Dear colleague,

Take your SiO$_2$ film on silicon at 0.3~K and let silicon also cover its top. The smallest model that shows how interference leaves the heat conductance has one longitudinal mode at normal incidence, two sharp interfaces and no scattering inside the film.

\textbf{The model.} Let the film fill $0<x<d$, with sound speed $v$ and acoustic impedance $Z_f=\rho_f v$. The silicon has impedance $Z_s=\sqrt{\rho_s C_{11}}$ for the longitudinal wave along [100]. Speeds and impedances do not depend on the angular frequency $\omega$. The displacement is $e^{ikx}+a\,e^{-ikx}$ before the film, $A\,e^{iqx}+B\,e^{-iqx}$ inside it and $c\,e^{ik(x-d)}$ behind it, with $q=\omega/v$. Continuity of displacement and stress gives, with $z=Z_f/Z_s$,
\begin{equation}
\begin{array}{ll}
1+a=A+B, & 1-a=z(A-B),\\
A e^{iqd}+B e^{-iqd}=c, & z(A e^{iqd}-B e^{-iqd})=c.
\end{array}
\label{match}
\end{equation}
Both outer media are the same, so the transmission is $\mathcal T=|c|^2$. Solving (\ref{match}) gives
\begin{equation}
\mathcal T(\omega)=\frac{(1-R)^2}{1+R^2-2R\cos(2\omega d/v)},\qquad
R=\left(\frac{1-z}{1+z}\right)^2 ,
\label{T}
\end{equation}
where $R$ is the reflection probability of one interface.

\textbf{Heat conductance.} Let the two silicon sides be reservoirs at temperatures $T$ and $T+\delta T$, with $\delta T\to0$. The Landauer formula for this one mode, with $x=\hbar\omega/k_BT$ from here on, reads
\begin{equation}
G=\frac{k_B^2T}{h}\int_0^\infty \frac{x^2}{4\sinh^2(x/2)}\,\mathcal T\,dx .
\label{G}
\end{equation}
For $\mathcal T=1$ it gives $G_0=\pi^2k_B^2T/(3h)$, here 0.284~pW/K. Since $R<1$, (\ref{T}) has the Fourier series
\begin{equation}
\mathcal T=\frac{1-R}{1+R}\left[1+2\sum_{m=1}^\infty R^m\cos\frac{2m\omega d}{v}\right].
\label{F}
\end{equation}
To average the cosines, expand $1/[4\sinh^2(x/2)]=\sum_{k\ge1}k\,e^{-kx}$ and integrate term by term:
\begin{equation}
\int_0^\infty\frac{1-\cos sx}{4\sinh^2(x/2)}\,dx=\sum_{k=1}^\infty\frac{s^2}{k^2+s^2}=\frac{\pi s\coth\pi s-1}{2}.
\label{I}
\end{equation}
Two derivatives with respect to $s$ supply the factor $x^2\cos sx$. Dividing by $\pi^2/3$ and writing $u=\pi s$, we get the thermal average of the cosine,
\begin{equation}
g(u)=\frac{3(u\coth u-1)}{\sinh^2u},\qquad g(0)=1 .
\label{g}
\end{equation}
Define the thermal coherence length $\ell=\hbar v/(k_BT)$. The $m$th cosine has $s=2md/\ell$, so
\begin{equation}
\frac{G}{G_0}=\frac{1-R}{1+R}\left[1+2\sum_{m=1}^\infty R^m g\!\left(\frac{2\pi m d}{\ell}\right)\right].
\label{sol}
\end{equation}
Every term is positive, because $u\coth u>1$ for $u>0$: interference raises $G$ in this model. For $d\to0$ the bracket becomes $(1+R)/(1-R)$ and $G=G_0$. For $d\to\infty$ the prefactor remains, $G_{\rm inc}=G_0(1-R)/(1+R)$.

\textbf{Numbers.} For silicon I use the compiled value $C_{11}=165.64$~GPa (Oses 2018, temperature not stated) and an assumed density $\rho_s=2300$~kg/m$^3$. For the film I assume $\rho_f=2200$~kg/m$^3$ and $v=6000$~m/s. The model then has $R=0.0373$, $G_{\rm inc}/G_0=0.928$ and $\ell=153$~nm. Equation (\ref{sol}) gives:

\begin{center}
\begin{tabular}{rcc}
$d$ (nm) & $G/G_0$ & $G/G_{\rm inc}-1$ (\%)\\
\hline
10 & 0.9949 & 7.19\\
30 & 0.9673 & 4.23\\
60 & 0.9372 & 0.98\\
100 & 0.9288 & 0.07
\end{tabular}
\end{center}

At $d=\ell$ the relative correction is below 1/1000 of its zero-thickness value $2R/(1-R)$. For $d\gg\ell$ the term $m=1$ leads, and
\begin{equation}
\frac{G}{G_{\rm inc}}-1\simeq 24R\,(u-1)\,e^{-2u},\qquad u=\frac{2\pi d}{\ell}.
\label{tail}
\end{equation}
The exponential falls by a factor $e$ over $\ell/(4\pi)$, which is 12.2~nm here.

Film thickness $d$ is varied in the plot of $G/G_0$ from (\ref{sol}), with $T=0.3$~K, the sound speed and both impedances held fixed. The curve starts close to the full single-mode value and falls steadily, and it is already indistinguishable from the incoherent level before $d$ reaches $\ell$.

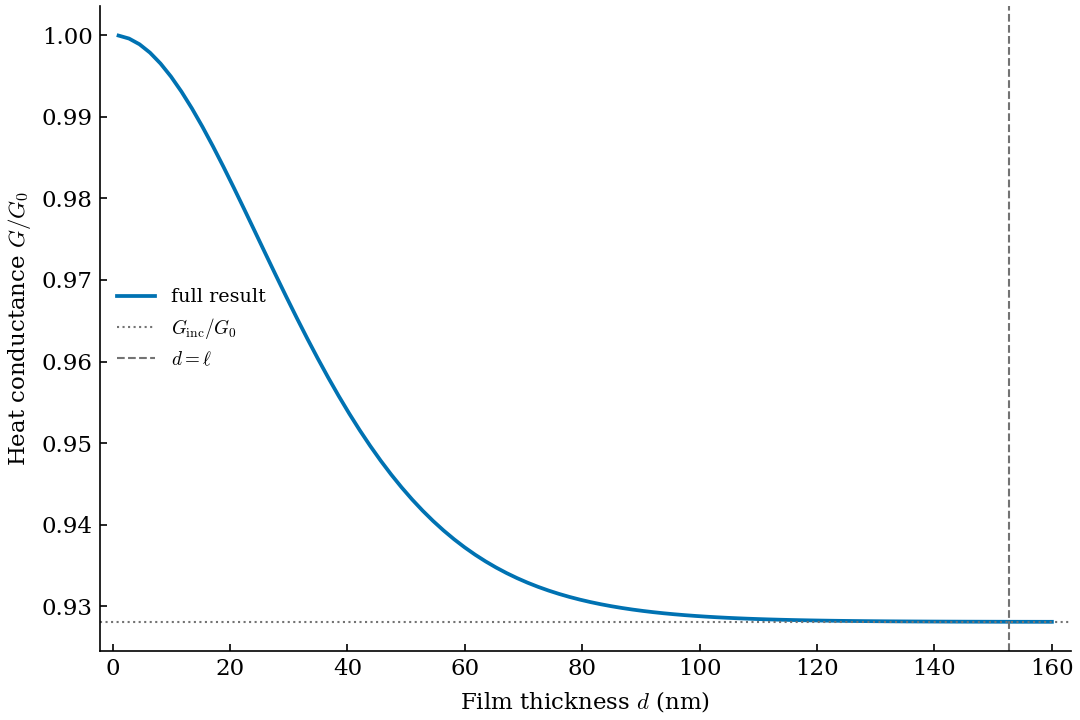

\textbf{The general statement.} Now let the two interfaces differ, with transmission probabilities $\mathcal T_j=1-R_j$. Let $\phi$ be the sum of the phases of the two reflections inside the film. Each further round trip multiplies the transmitted amplitude by $\sqrt{R_1R_2}\,e^{i\theta}$, and the geometric series gives
\begin{equation}
\mathcal T=\frac{\mathcal T_1\mathcal T_2}{1+R_1R_2-2\sqrt{R_1R_2}\cos\theta},\qquad
\theta=\frac{2\omega d}{v}+\phi .
\label{gen}
\end{equation}
Its average over $\theta$ is $\mathcal T_1\mathcal T_2/(1-R_1R_2)$. Adding probabilities instead of amplitudes gives the same value, $\mathcal T_1\mathcal T_2\sum_n(R_1R_2)^n$. The model is the case $R_1=R_2=R$, $\phi=0$: its two internal reflection amplitudes are real and equal.

For frequency-independent $R_j<1$ and real reflection amplitudes, $\phi$ is $0$ or $\pi$. The steps from (\ref{G}) to (\ref{sol}) then give
\begin{equation}
\frac{G}{G_0}=\frac{\mathcal T_1\mathcal T_2}{1-R_1R_2}\left[1+2\sum_{m=1}^\infty\left(\sigma\sqrt{R_1R_2}\right)^m g\!\left(\frac{2\pi md}{\ell}\right)\right],
\label{gensol}
\end{equation}
with $\sigma=e^{i\phi}=\pm1$. The same function $g$ controls the decay, so $\ell$ again sets the thickness scale. No dephasing entered: every frequency still interferes according to (\ref{gen}), and the integral over thermal frequencies alone takes $G$ to its incoherent value.